# Two mixed models for recipes crossed with tools

## 1. Premises and notation

Let $a\ge 2$ fixed recipes be crossed with $b\ge 2$ tools, the tools being random draws from a population. Each recipe runs on each tool with $n\ge 2$ wafers. The reading $y_{ijk}$ belongs to recipe $i$, tool $j$ and wafer $k$. A bar with dots denotes an average over the dotted indexes.

**Unrestricted model.**

$$y_{ijk}=\mu+\alpha_i+B_j+C_{ij}+e_{ijk},\qquad \sum_i\alpha_i=0.$$

All $B_j$, $C_{ij}$ and $e_{ijk}$ have mean zero and are mutually uncorrelated, with variances $\sigma_B^2$, $\sigma_{AB}^2$ and $\sigma_E^2$.

**Restricted (sum-to-zero) model.**

$$y_{ijk}=\mu+\alpha_i+B^*_j+C^*_{ij}+e_{ijk},\qquad \sum_i\alpha_i=0,\quad \sum_i C^*_{ij}=0\ \text{ for each } j.$$

Here $B^*_j$ has variance $\tau_B^2$ and is uncorrelated with the interactions and the errors. Different tools are uncorrelated, and the errors are as before. Within one tool the convention is

$$\operatorname{Cov}(C^*_{ij},C^*_{i'j})=\tau_{AB}^2\left(\delta_{ii'}-\frac1a\right).$$

Thus $\tau_{AB}^2$ is a scale parameter, and a single interaction has variance $(1-1/a)\,\tau_{AB}^2$. The sum of these covariances over $i'$ is zero, as the constraint requires.

All variance parameters are nonnegative. Normality enters in Section 5, where tests are built.

## 2. Turn one model into the other

**Pause and predict.** The unrestricted interactions $C_{ij}$ on one tool need not sum to zero. Which part of them must move into the tool effect?

The part to move is their average over recipes. Add and subtract $\bar C_{\cdot j}$:

$$B_j+C_{ij}=\underbrace{(B_j+\bar C_{\cdot j})}_{B^*_j}+\underbrace{(C_{ij}-\bar C_{\cdot j})}_{C^*_{ij}}.$$

The second bracket sums to zero over $i$. It remains to check the second moments.

For the tool effect, $B_j$ and $\bar C_{\cdot j}$ are uncorrelated, and the average of $a$ uncorrelated terms has variance $\sigma_{AB}^2/a$. Hence

$$\operatorname{Var}(B^*_j)=\sigma_B^2+\frac{\sigma_{AB}^2}{a}.$$

For the interactions, expand the product:

$$\operatorname{Cov}(C_{ij}-\bar C_{\cdot j},\,C_{i'j}-\bar C_{\cdot j})
=\sigma_{AB}^2\left(\delta_{ii'}-\frac1a-\frac1a+\frac1a\right)
=\sigma_{AB}^2\left(\delta_{ii'}-\frac1a\right).$$

For the cross term,

$$\operatorname{Cov}(B^*_j,C^*_{ij})=\operatorname{Cov}(\bar C_{\cdot j},C_{ij})-\operatorname{Var}(\bar C_{\cdot j})=\frac{\sigma_{AB}^2}{a}-\frac{\sigma_{AB}^2}{a}=0.$$

These are the premises of the restricted model, with

$$\boxed{\;\tau_B^2=\sigma_B^2+\frac{\sigma_{AB}^2}{a},\qquad \tau_{AB}^2=\sigma_{AB}^2\;}$$

and with $\mu$, $\alpha_i$ and $\sigma_E^2$ unchanged.

If a single restricted interaction is described by its own variance $\omega^2=(1-1/a)\,\tau_{AB}^2$, the same map reads $\sigma_{AB}^2=a\omega^2/(a-1)$ and $\tau_B^2=\sigma_B^2+\omega^2/(a-1)$.

## 3. Can you always go back?

**Pause and predict.** Solve the map for $\sigma_B^2$. Does each permitted pair $(\tau_B^2,\tau_{AB}^2)$ give a permitted variance?

Compare the covariance matrices of the $a$ tool-dependent terms on one tool. Let $I$ be the identity and $J$ the $a\times a$ matrix of ones. The two models give

$$\sigma_B^2J+\sigma_{AB}^2I
\qquad\text{and}\qquad
\tau_B^2J+\tau_{AB}^2\left(I-\frac1aJ\right).$$

Since $a\ge2$, $I$ and $J$ are linearly independent. The matrices therefore agree if and only if the coefficients agree:

$$\sigma_{AB}^2=\tau_{AB}^2,\qquad \sigma_B^2=\tau_B^2-\frac{\tau_{AB}^2}{a}.$$

The condition $\sigma_B^2\ge0$ becomes $\tau_B^2\ge\tau_{AB}^2/a$. So every unrestricted model has a restricted counterpart, but a restricted model has an unrestricted counterpart only when this inequality holds. Within that region the two models have equal means and covariances. If both are also jointly normal, they give the same distribution of the data.

The two tool variances have different meanings:

- $\sigma_B^2$ is the covariance between readings taken under two different recipes on the same tool.
- $\tau_B^2$ is the variance, over the tool population, of a tool's effect averaged over the $a$ recipes.

In the restricted model the first quantity is $\tau_B^2-\tau_{AB}^2/a$, which may be negative. That is the case the unrestricted model excludes.

## 4. Expected mean squares

Define

$$MS_T=\frac{an}{b-1}\sum_j(\bar y_{\cdot j\cdot}-\bar y_{\cdots})^2,$$

$$MS_{AB}=\frac{n}{(a-1)(b-1)}\sum_{i,j}(\bar y_{ij\cdot}-\bar y_{i\cdot\cdot}-\bar y_{\cdot j\cdot}+\bar y_{\cdots})^2,$$

$$MS_E=\frac{1}{ab(n-1)}\sum_{i,j,k}(y_{ijk}-\bar y_{ij\cdot})^2.$$

**Tools.** Because $\sum_i\alpha_i=0$, the unrestricted tool average is

$$\bar y_{\cdot j\cdot}=\mu+B_j+\bar C_{\cdot j}+\bar e_{\cdot j\cdot}.$$

These $b$ averages are uncorrelated, with common mean $\mu$ and common variance

$$v=\sigma_B^2+\frac{\sigma_{AB}^2}{a}+\frac{\sigma_E^2}{an}.$$

Their centred sum of squares has expectation $bv-b(v/b)=(b-1)v$. Multiplication by $an/(b-1)$ gives

$$E[MS_T]=\sigma_E^2+n\sigma_{AB}^2+an\,\sigma_B^2.$$

**Pause and predict.** In the restricted model, what happens to the interaction term in the tool average?

It vanishes, since $\bar C^*_{\cdot j}=0$. The variance of a tool average is then $\tau_B^2+\sigma_E^2/(an)$, and

$$E[MS_T]=\sigma_E^2+an\,\tau_B^2.$$

Inserting the map turns this into the unrestricted expression. The interaction term has been absorbed into $\tau_B^2$.

**Interaction.** In the unrestricted model put $D_{ij}=C_{ij}+\bar e_{ij\cdot}$. These terms are uncorrelated with variance $w=\sigma_{AB}^2+\sigma_E^2/n$. The double centring in $MS_{AB}$ removes $\mu$, $\alpha_i$ and $B_j$ and leaves

$$R_{ij}=\sum_{k,l}\left(\delta_{ik}-\frac1a\right)\left(\delta_{jl}-\frac1b\right)D_{kl}.$$

Since $\sum_k(\delta_{ik}-1/a)^2=1-2/a+1/a=1-1/a$, and likewise for $b$,

$$\operatorname{Var}(R_{ij})=w\left(1-\frac1a\right)\left(1-\frac1b\right).$$

Summing over $ab$ cells gives $(a-1)(b-1)w$, so

$$E[MS_{AB}]=\sigma_E^2+n\sigma_{AB}^2.$$

In the restricted model $B^*_j$ also cancels. Centring $C_{ij}$ over recipes produces the covariance that $C^*_{ij}$ already has, with $\tau_{AB}^2$ in place of $\sigma_{AB}^2$. Therefore $E[MS_{AB}]=\sigma_E^2+n\tau_{AB}^2$.

**Error.** The deviations within a cell contain errors alone. Each cell contributes an expected sum of squares $(n-1)\sigma_E^2$, so $E[MS_E]=\sigma_E^2$ in both models.

## 5. Two tool hypotheses, two denominators

**Pause and predict.** A useful ratio has equal expected mean squares above and below the line when its null hypothesis is true. Which denominator belongs to $\sigma_B^2=0$, and which to $\tau_B^2=0$?

The expectations give

| Null hypothesis | $E[MS_T]$ under it | Test ratio |
|---|---|---|
| $\sigma_B^2=0$ | $\sigma_E^2+n\sigma_{AB}^2$ | $F=MS_T/MS_{AB}$ |
| $\tau_B^2=0$ | $\sigma_E^2$ | $F^*=MS_T/MS_E$ |

Now assume that all random terms are jointly normal and that $\sigma_E^2>0$. The tool averages are then independent normal variables with equal variance, so $(b-1)MS_T/E[MS_T]$ is chi-square with $b-1$ degrees of freedom.

The array $R_{ij}$ is the orthogonal projection of independent normal terms $D_{ij}$ onto a space of dimension $(a-1)(b-1)$. Hence $(a-1)(b-1)MS_{AB}/E[MS_{AB}]$ is chi-square with that many degrees of freedom. It is independent of $MS_T$, because

$$\operatorname{Cov}(R_{ij},\bar D_{\cdot l})=\frac wa\left(\delta_{jl}-\frac1b\right)\sum_k\left(\delta_{ik}-\frac1a\right)=0.$$

Finally, $ab(n-1)MS_E/\sigma_E^2$ is chi-square with $ab(n-1)$ degrees of freedom. It is independent of $MS_T$, because deviations within normal samples are independent of the sample means.

Under their respective null hypotheses, therefore,

$$F\sim F_{b-1,\,(a-1)(b-1)},\qquad F^*\sim F_{b-1,\,ab(n-1)}.$$

The hypotheses differ. Within the unrestricted model, $\tau_B^2=0$ requires both $\sigma_B^2=0$ and $\sigma_{AB}^2=0$, because a sum of nonnegative terms vanishes only if each term does. If $\sigma_B^2=0$ but $\sigma_{AB}^2>0$, then $\tau_B^2=\sigma_{AB}^2/a>0$: the first null hypothesis is true and the second is false.

To obtain a $p$-value, write an $F$ variable as $(U/\nu_1)/(W/\nu_2)$ with independent chi-square variables $U$ and $W$. Then $W/(U+W)$ has a beta distribution with parameters $\nu_2/2$ and $\nu_1/2$. The event that the ratio exceeds $f$ is the event $W/(U+W)<x$, so

$$p=\frac{1}{\mathrm B(\nu_2/2,\nu_1/2)}\int_0^x t^{\nu_2/2-1}(1-t)^{\nu_1/2-1}\,dt,\qquad x=\frac{\nu_2}{\nu_2+\nu_1f}.$$

## 6. Estimates that obey the map

Replace each expected mean square by its observed value and solve:

$$\hat\sigma_B^2=\frac{MS_T-MS_{AB}}{an},\qquad
\hat\sigma_{AB}^2=\hat\tau_{AB}^2=\frac{MS_{AB}-MS_E}{n},\qquad
\hat\tau_B^2=\frac{MS_T-MS_E}{an}.$$

**Pause and predict.** Add $\hat\sigma_{AB}^2/a$ to $\hat\sigma_B^2$. What cancels?

The two terms in $MS_{AB}$ cancel, leaving $\hat\tau_B^2$. The estimates obey the same map as the parameters.

## 7. Illustration: three anneal temperatures on rapid thermal tools

Consider a model experiment on doped semiconductor wafers. The recipes are anneals at 1250 K, 1300 K and 1350 K, and the response is junction depth. There are 6 randomly drawn rapid thermal tools and 4 wafers per combination, so $a=3$. The normal model of Section 5 is assumed. The made-up readings give these mean squares:

| Source | Degrees of freedom | Mean square (nm²) |
|---|---|---|
| Tools | 5 | 14.4 |
| Recipe by tool | 10 | 7.2 |
| Wafers within cells | 54 | 3.2 |

The estimates are:

- $\hat\sigma_B^2$ = 0.600 nm²
- $\hat\sigma_{AB}^2=\hat\tau_{AB}^2$ = 1 nm²
- $\hat\tau_B^2$ = 0.933 nm²

The map adds one third of the interaction variance to $\hat\sigma_B^2$, which gives 0.933 nm², in agreement with the direct estimate of $\tau_B^2$. The interaction supplies 35.7 percent of $\hat\tau_B^2$.

**Pause and predict.** Will the two tool tests reach the same decision at level 0.05?

| Null hypothesis | Ratio | $p$-value | Decision |
|---|---|---|---|
| $\sigma_B^2=0$ | $F$ = 2 | 0.164 | not rejected |
| $\tau_B^2=0$ | $F^*$ = 4.50 | 0.00168 | rejected |

The decisions differ without contradiction. The data reject the hypothesis that the tool effect averaged over the three temperatures has zero variance. They do not reject zero covariance between depths obtained at two different temperatures on the same tool.

The $p$-value of $F^*$ falls below the test level at a smaller tool mean square than that of $F$, and between the two crossings the decisions differ. Both $p$-values are plotted against $MS_T$, with $MS_{AB}$ = 7.2 nm², $MS_E$ = 3.2 nm² and the degrees of freedom held fixed. The observed $MS_T$ = 14.4 nm² lies between the crossings of the level 0.05.

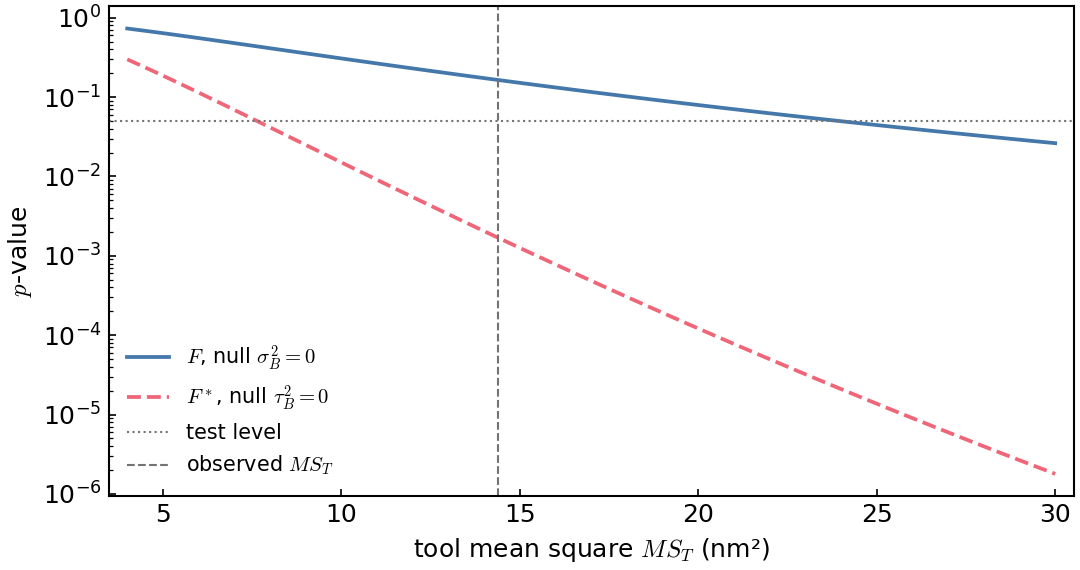

